# Diffusive return and Penning ionisation: solution key

**Question.** A high-purity silicon cathode at $x=0$ is sputtered in an argon glow discharge. The far wall is at $L=$ 10 mm. In the model, sputtered atoms enter as thermalised neutrals at the plane $x_0$, at a steady rate $S$ per unit area, and diffuse in one dimension with constant $D$. Both walls capture every atom that arrives. Argon metastables of uniform density $n_m$ ionise the neutrals with rate coefficient $k$, so $\nu=kn_m$. Assumed parameters are $x_0=$ 0.5 mm, $D=$ 100 cm²/s, $k=$ 2 × 10⁻¹⁰ cm³/s and $n_m=$ 5 × 10¹⁰ cm⁻³. Find the fraction $f$ of sputtered atoms that is Penning-ionised, to first order in $\nu$.

## Attempt (wrong)

1. To zeroth order in $\nu$, the neutral density $n$ obeys $Dn''=0$ on either side of $x_0$.
2. Every sputtered atom is lost from the cathode for good, so $n'(0)=0$. At the far wall $n(L)=0$.
3. The whole flux $S$ then goes to the far wall:
$$n=\frac{S(L-x_0)}{D}\ (x<x_0),\qquad n=\frac{S(L-x)}{D}\ (x>x_0).$$
4. The mean residence time is the inventory divided by the supply:
$$\tau_{\text{wrong}}=\frac1S\int_0^L n\,dx=\frac{L^2-x_0^2}{2D}.$$
5. Hence $f_{\text{wrong}}=\nu\tau_{\text{wrong}}=$ 4.99 %. **This answer is wrong.**

## Symptom

Let $x_0\to0$. The atoms then start on an absorbing surface and are captured at once, so their residence time must vanish. The attempt gives $L^2/(2D)$ instead.

## Faulty line

Line 2 is at fault. The condition $n'(0)=0$ makes the cathode a reflector and forbids redeposition. A cathode that captures every arriving atom requires $n(0)=0$.

## Mended derivation

With $n(0)=n(L)=0$, continuity at $x_0$ and the flux balance $D[n'(x_0^-)-n'(x_0^+)]=S$, the density is a triangle:
$$n=\frac{S\,x(L-x_0)}{DL}\ (x<x_0),\qquad n=\frac{S\,x_0(L-x)}{DL}\ (x>x_0).$$

The wall fluxes, divided by $S$, give the probabilities to zeroth order in $\nu$:
$$P_{\text{return}}=\frac{Dn'(0)}{S}=1-\frac{x_0}{L},\qquad P_{\text{far}}=-\frac{Dn'(L)}{S}=\frac{x_0}{L}.$$

The area of the triangle gives the mean residence time:
$$\tau=\frac1S\cdot\frac L2\cdot\frac{Sx_0(L-x_0)}{DL}=\frac{x_0(L-x_0)}{2D}.$$

An atom that resides for a time $t$ is ionised with probability $1-e^{-\nu t}=\nu t+O(\nu^2)$. Averaging over $t$ gives
$$\boxed{f=kn_m\,\frac{x_0(L-x_0)}{2D}}$$

**Check at finite $\nu$.** Let $u(x)$ be the probability that an atom starting at $x$ reaches a wall un-ionised. It obeys $Du''=\nu u$ with $u(0)=u(L)=1$. With $\kappa=\sqrt{\nu/D}$,
$$1-u(x_0)=1-\frac{\cosh[\kappa(L/2-x_0)]}{\cosh(\kappa L/2)},$$
whose first-order term in $\nu$ is the boxed result. For the stated parameters the boxed value exceeds this expression by 0.87 %.

## Size of the error

| Model quantity | Wrong | Mended |
|---|---:|---:|
| Return to cathode | 0 % | 95 % |
| Arrival at far wall | 100 % | 5 % |
| Mean residence time | 4.99 ms | 0.237 ms |
| Ionised fraction | 4.99 % | 0.237 % |

The ratio of the two first-order fractions is
$$\frac{f_{\text{wrong}}}{f}=\frac{L+x_0}{x_0},$$
so the slip overstates Penning ionisation by a factor of 21. It overstates the flux to the far wall by $L/x_0=$ 20. Neither factor depends on $D$, $k$ or $n_m$.

How does the error depend on where the atoms start? The plot shows both first-order fractions against $x_0$, with $L=$ 10 mm, $D=$ 100 cm²/s and $\nu=$ 10 s⁻¹ held fixed. As the starting plane approaches the cathode, the mended fraction falls to zero, whereas the wrong one rises to 5 %.

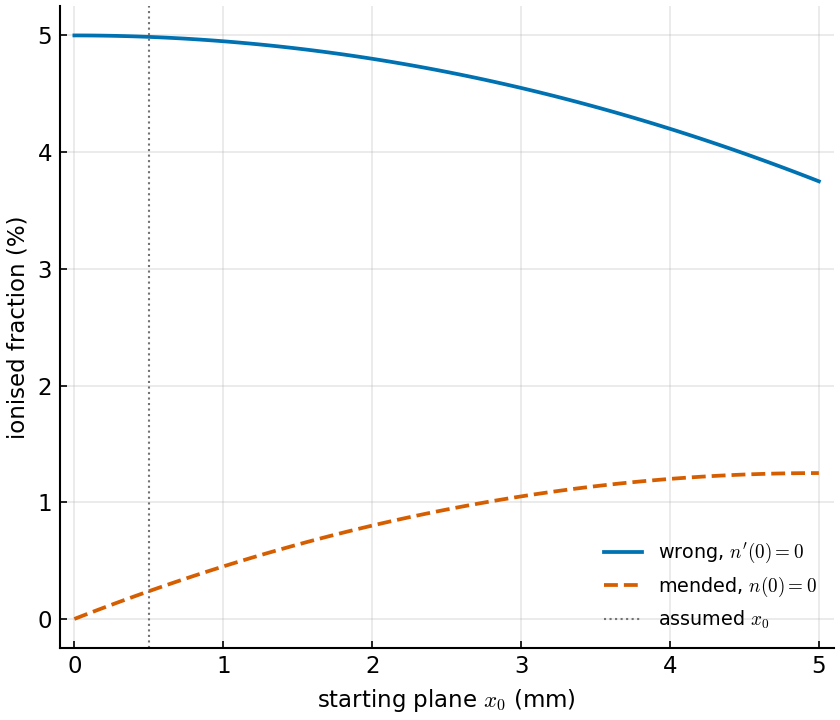

